# Appendix: Cost of event selection in kinetic Monte Carlo

## A.1 Premises and cost measure

The derivation rests on four premises.

1. **Dynamics.** In each configuration the system has $M\ge 2$ possible events. Event $i$ has a rate $k_i>0$ and an exponentially distributed waiting time that is independent of the others. The rates stay constant until the next event occurs.
2. **Locality.** Executing an event changes at most $m$ rates, where $m\ge 1$ is independent of $M$. The affected events can be listed, and their new rates computed, in a time proportional to $m$.
3. **Machine.** An arithmetic operation (including a logarithm or an integer part), a comparison, an array access and the drawing of a uniform random number each take a time independent of $M$. Arithmetic is free of rounding, and successive random numbers are independent.
4. **Rate range.** In all configurations the rates lie between two bounds $k_{\min}$ and $k_{\max}$ that are independent of $M$. This premise enters in Section A.5.

Let $K=\sum_i k_i$ be the total rate. The probability density for event $i$ to occur at time $t$ while no other event has yet occurred is

$$
k_i e^{-k_i t}\prod_{j\ne i}e^{-k_j t}=\frac{k_i}{K}\,K e^{-Kt}. \tag{A1}
$$

This density factorises, so a simulation step consists of two independent draws. The time increment is $\Delta t=-(\ln u)/K$ with $u$ uniform on $(0,1]$, because then $\Delta t>t$ has probability $e^{-Kt}$. The event must be selected with probability $k_i/K$. With $K$ stored, the first draw takes constant time, and the dependence on $M$ lies in selecting the event and in keeping the stored sums current.

We count two operations per step. A *probe* compares a random number with a stored rate or sum of rates. A *sum update* adds an increment to one stored sum. Their numbers are $P$ and $U$, and the cost is $C=P+U$. Every other operation in the schemes below occurs a bounded number of times per probe or sum update, so $C$ fixes the order of the time per step. The data structures are built once before the run, and their construction is not counted.

## A.2 Linear search

Draw $x$ uniformly from $[0,K)$ and scan the list in the order $i=1,2,\dots$. If $x<k_i$, select event $i$ and stop; otherwise replace $x$ by $x-k_i$ and continue. Event $i$ is selected when the initial value satisfies

$$
\sum_{j<i}k_j\le x<\sum_{j\le i}k_j . \tag{A2}
$$

This interval has length $k_i$, so the selection probability is $k_i/K$, as required. Given that $i$ is selected, the remainder of $x$ is uniform on $[0,k_i)$.

Reaching position $i$ takes $i$ probes, so the worst case is $P=M$. If the list is in a random order unrelated to the rates, each event occupies each position with probability $1/M$, and the mean is

$$
\langle P\rangle=\sum_{i=1}^{M}\frac{k_i}{K}\sum_{j=1}^{M}\frac{j}{M}=\frac{M+1}{2}. \tag{A3}
$$

The single stored sum is $K$, so $U\le m$. Linear search therefore costs $O(M)$ per step.

## A.3 Partition into $L$ levels

Divide the events into $b_1$ groups, each group into $b_2$ subgroups, and so on through $L$ levels, with all $b_l\ge 2$. The result is a tree whose leaves are the events, which requires $\prod_l b_l\ge M$. Surplus leaves receive zero rate. Each node stores the sum of the rates below it, and the root stores $K$.

The search applies the scan of Section A.2 to the children of the root, then to the children of the selected node, and so on down to a leaf. At a node with sum $S$, the current $x$ is uniform on $[0,S)$. The scan therefore selects a child with sum $S'$ with probability $S'/S$ and leaves $x$ uniform on $[0,S')$, which is the condition needed at the next level. Along the path to event $i$, with sums $S_0=K,S_1,\dots,S_L=k_i$, the probabilities telescope:

$$
\prod_{l=1}^{L}\frac{S_l}{S_{l-1}}=\frac{k_i}{K}. \tag{A4}
$$

Level $l$ takes at most $b_l$ probes, so $P\le\sum_l b_l$. By the inequality of the arithmetic and geometric means, this bound satisfies

$$
\sum_{l=1}^{L}b_l\;\ge\;L\Big(\prod_{l=1}^{L}b_l\Big)^{1/L}\;\ge\;L\,M^{1/L}\equiv f(L), \tag{A5}
$$

with equality when every $b_l$ equals $b=M^{1/L}$. If that root is not an integer, rounding it up gives a bound below $f(L)+L$. The search in a balanced $L$-level partition thus costs $O(LM^{1/L})$.

Treat $L$ as a continuous variable and write $M^{1/L}=\exp(\ln M/L)$. Then

$$
\frac{df}{dL}=M^{1/L}\left(1-\frac{\ln M}{L}\right). \tag{A6}
$$

The derivative is negative for $L<\ln M$ and positive for $L>\ln M$, so the minimum lies at

$$
L=\ln M,\qquad b=e,\qquad f=e\ln M . \tag{A7}
$$

For a general branching number, $L=\ln M/\ln b$ and $f=(b/\ln b)\ln M$. The coefficient $b/\ln b$ is 2.72 at $b=e$, 2.73 at $b=3$, and 2.89 at both $b=2$ and $b=4$. Any fixed $b$ makes the search logarithmic in $M$.

## A.4 Updates and the binary tree

Two further facts complete the cost of a step. First, if the first $b_l-1$ probes at a node fail, the last child can be selected without a probe; we use this shortened scan from here on. Second, when a rate changes by $\delta$, the same $\delta$ must be added to each of the $L$ sums above its leaf, so $U\le mL$. Hence

$$
C\le C_{\mathrm{tree}}=\sum_{l=1}^{L}(b_l-1+m)=\sum_{l=1}^{L}\varphi(b_l)\ln b_l,
\qquad \varphi(b)=\frac{b-1+m}{\ln b}. \tag{A8}
$$

For a balanced tree with $b^L=M$, this is $C_{\mathrm{tree}}=L(b-1)+mL=\varphi(b)\ln M$. The best branching number follows from

$$
\varphi'(b)=\frac{b(\ln b-1)-(m-1)}{b\,(\ln b)^2}. \tag{A9}
$$

The function $b(\ln b-1)$ equals $-1$ at $b=1$ and increases without bound for $b>1$, since its derivative is $\ln b$. Setting $m=0$ isolates the search. In that case $\varphi'>0$ for all $b>1$, so among integer branching numbers $b=2$ needs the fewest probes per unit of $\ln M$.

For $m\ge1$ the numerator changes sign once, at a minimum $b_*$ of $\varphi$. The substitution $b_*=e^{1+y}$ turns the condition for this zero into $ye^{y}=(m-1)/e$. With the principal branch $W$ of the Lambert function,

$$
b_*=\exp\!\left[1+W\!\left(\frac{m-1}{e}\right)\right],\qquad \varphi(b_*)=b_* . \tag{A10}
$$

The second equality holds because the zero satisfies $b_*\ln b_*=b_*-1+m$. Inserting $\varphi(b_l)\ge b_*$ and $\sum_l\ln b_l\ge\ln M$ into Eq. (A8) gives $C_{\mathrm{tree}}\ge b_*\ln M$ for every choice of levels.

The binary tree has $L=\lceil\log_2M\rceil$ levels. It needs one probe per level and one sum update per level for each changed rate:

$$
C\le(1+m)\,\lceil\log_2M\rceil . \tag{A11}
$$

Search and update are thus both $O(\log_2M)$, and this bound exceeds $b_*\ln M$ by a factor that remains bounded as $M$ grows.

## A.5 Rate bins with rejection

Premise 4 allows the events to be grouped by the size of their rates. Define bin $g$ by

$$
r_g<k_i\le 2r_g,\qquad r_g=2^{-(g+1)}k_{\max},\qquad g=0,1,\dots,G-1 . \tag{A12}
$$

Taking logarithms shows that event $i$ belongs to bin $g=\lfloor\log_2(k_{\max}/k_i)\rfloor$. The largest index belongs to $k_{\min}$, so the number of bins is

$$
G=\left\lfloor\log_2\frac{k_{\max}}{k_{\min}}\right\rfloor+1 . \tag{A13}
$$

Let bin $g$ hold $n_g$ events with summed rate $K_g$. Selection has two stages.

1. Choose a bin with probability $K_g/K$ by a linear scan, which takes at most $G-1$ probes.
2. Choose a member $i$ of that bin uniformly, draw $u$ uniformly from $[0,1)$, and accept if $2r_g u<k_i$. After a rejection, repeat this trial in the same bin.

**Selection probability.** One trial proposes and accepts event $i$ with probability $k_i/(2r_gn_g)$. Summing over the members gives the acceptance probability per trial,

$$
a_g=\frac{K_g}{2r_gn_g},\qquad \frac12<a_g\le1, \tag{A14}
$$

where the inequalities follow from Eq. (A12). Event $i$ is accepted at trial $q$ if the preceding $q-1$ trials all failed. Summing the geometric series over $q$ gives its overall probability,

$$
\frac{K_g}{K}\sum_{q=1}^{\infty}(1-a_g)^{q-1}\frac{k_i}{2r_gn_g}
=\frac{K_g}{K}\,\frac{k_i}{2r_gn_ga_g}=\frac{k_i}{K}. \tag{A15}
$$

The scheme therefore reproduces Eq. (A1), provided that the clock advances once per accepted event, by $\Delta t=-(\ln u)/K$ with a fresh random number.

**Number of trials.** In bin $g$ the mean number of trials is

$$
\sum_{q=1}^{\infty}q\,a_g(1-a_g)^{q-1}=\frac{1}{a_g}<2 , \tag{A16}
$$

and the probability of needing more than $q\ge1$ trials is $(1-a_g)^q<2^{-q}$. Averaging over the occupied bins with weights $K_g/K$ gives

$$
\tau=\sum_g\frac{K_g}{K}\,\frac{1}{a_g}=\frac{1}{K}\sum_g 2r_gn_g<2 . \tag{A17}
$$

The same argument applied to a single array of all events, with $k_{\max}$ in place of $2r_g$, gives a mean of $Mk_{\max}/K$ trials.

**Updates.** Store each bin as an array with room for $M$ entries, and record the bin and array position of every event. To remove an event, overwrite its entry with the last entry of the array and correct the recorded position of the moved event. To insert an event, append it to the array. Both operations take constant time. A changed rate requires at most three sum updates, to the old bin sum, the new bin sum and $K$, so $U\le3m$.

Each trial contains one probe, and the mean cost of a step obeys

$$
\langle C\rangle\le G-1+\tau+3m<\left\lfloor\log_2\frac{k_{\max}}{k_{\min}}\right\rfloor+2+3m . \tag{A18}
$$

Under premises 1–4 this bound is independent of $M$, and the rates enter it through $\log_2(k_{\max}/k_{\min})$ alone.

**Discrete rate classes.** If the events fall into $J$ classes with one common rate in each, the classes can serve as the groups. A uniform choice within a class then has the required probability, and the acceptance test drops out. With the same array storage,

$$
C\le J-1+3m . \tag{A19}
$$

## A.6 Illustration: a lattice gas for O on W(110)

Consider an Ising-type model of O on W(110). Its geometry, interactions and rates are assumed, so the results are properties of the model. The adsorption sites form a periodic lattice of 1024 × 1024 sites with an assumed number of 4 nearest neighbours each, and site $i$ has occupation $s_i=0$ or $1$. With a pair attraction $\varepsilon$ and a reservoir at chemical potential $\mu$, the grand-canonical Hamiltonian is

$$
H=-\varepsilon\sum_{\langle ij\rangle}s_is_j-\mu\sum_i s_i , \tag{A20}
$$

where each neighbour pair is counted once.

Each site carries one event, adsorption if it is empty and desorption if it is occupied, so $M$ = 1.05 × 10⁶. Adsorption next to $z$ occupied neighbours changes $H$ by $\Delta H=-(\varepsilon z+\mu)$. For adsorption ($+$) and desorption ($-$) we assume

$$
k^{\pm}(z)=\nu\exp\!\left(\pm\frac{\varepsilon z+\mu}{2k_BT}\right), \tag{A21}
$$

where $k_B$ is Boltzmann's constant, $T$ is the temperature and $\nu$ sets the unit of rate. The ratio $k^+/k^-=\exp(-\Delta H/k_BT)$ satisfies detailed balance. Two event types and $z=0,\dots,4$ give $J=10$ classes. An event changes the rate at its own site and at the four neighbours, so $m=5$.

Take the assumed values $\varepsilon$ = 0.10 eV and $\mu$ = −0.22 eV at $T$ = 500 K. The extreme rates are then $k_{\max}=k^-(0)$ and $k_{\min}=k^+(0)$. Their ratio is $\exp(|\mu|/k_BT)$ = 165, and Eq. (A13) gives $G$ = 8 bins.

We set the class populations to their means for independently occupied sites at an assumed coverage $\theta$ = 0.25. The fraction of sites in a class is then $\binom4z\theta^z(1-\theta)^{4-z}$, multiplied by $1-\theta$ for adsorption or by $\theta$ for desorption.

| Event | $z$ | Fraction of sites | $k/\nu$ | Bin $g$ |
|---|---|---|---|---|
| Adsorption | 0 | 0.237 | 0.0778 | 7 |
| Adsorption | 1 | 0.316 | 0.248 | 5 |
| Adsorption | 2 | 0.158 | 0.793 | 4 |
| Adsorption | 3 | 0.0352 | 2.53 | 2 |
| Adsorption | 4 | 0.00293 | 8.08 | 0 |
| Desorption | 0 | 0.0791 | 12.8 | 0 |
| Desorption | 1 | 0.105 | 4.03 | 1 |
| Desorption | 2 | 0.0527 | 1.26 | 3 |
| Desorption | 3 | 0.0117 | 0.395 | 5 |
| Desorption | 4 | 9.77 × 10⁻⁴ | 0.124 | 6 |

These populations give $K/(M\nu)$ = 1.85. Equation (A17) yields $\tau$ = 1.20 trials per event, compared with 6.95 for a single array with ceiling $k_{\max}$.

For the partitions, Eq. (A7) places the minimum of $f$ at $L$ = 13.9, where $f$ = 37.7. With the shortened scan and the updates included, Eq. (A10) gives $b_*$ = 5.57 and $b_*\ln M$ = 77.2. The bounds from Eqs. (A8), (A18) and (A19) follow; in the row for rate bins, $P$ and $C$ are bounds on the mean.

| Scheme | Probes $P$ | Sum updates $U$ | Cost $C$ |
|---|---|---|---|
| Linear search, $L=1$ | 1.05 × 10⁶ | 5 | 1.05 × 10⁶ |
| Partition, $L=2$ | 2046 | 10 | 2056 |
| Partition, $L=4$ | 124 | 20 | 144 |
| Partition, $L=10$ ($b=4$) | 30 | 50 | 80 |
| Binary tree, $L=20$ | 20 | 100 | 120 |
| Rate bins with rejection | 8.2 | 15 | 23.2 |
| Ten rate classes | 9 | 15 | 24 |

Of the five trees listed, the binary tree has the smallest bound on probes and the tree with $b=4$ has the smallest bound on cost. The cost bounds for rate bins and rate classes both lie below $b_*\ln M$. At fixed class fractions these two bounds are independent of the lattice size, whereas each doubling of $M$ adds $1+m=6$ operations to the bound for the binary tree.

How large must the system be before rate bins have a lower cost bound than any tree? The figure shows the bounds against $M$ for $m$ = 5 and the class fractions above, with branching numbers and the depth of the binary tree treated as continuous. Each partition with fixed $L$ touches the curve $b_*\ln M$ at $M=b_*^L$ and then rises away from it, while the bound for rate bins stays at 23.2 operations and lies below all the tree bounds once $M$ exceeds about 64.

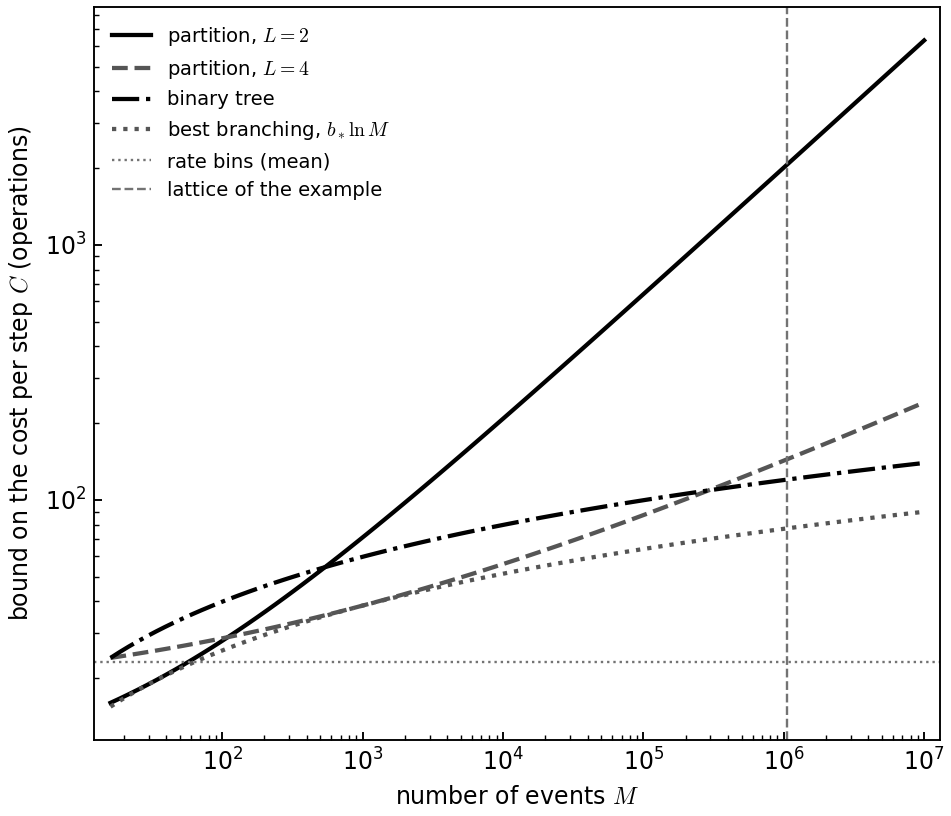

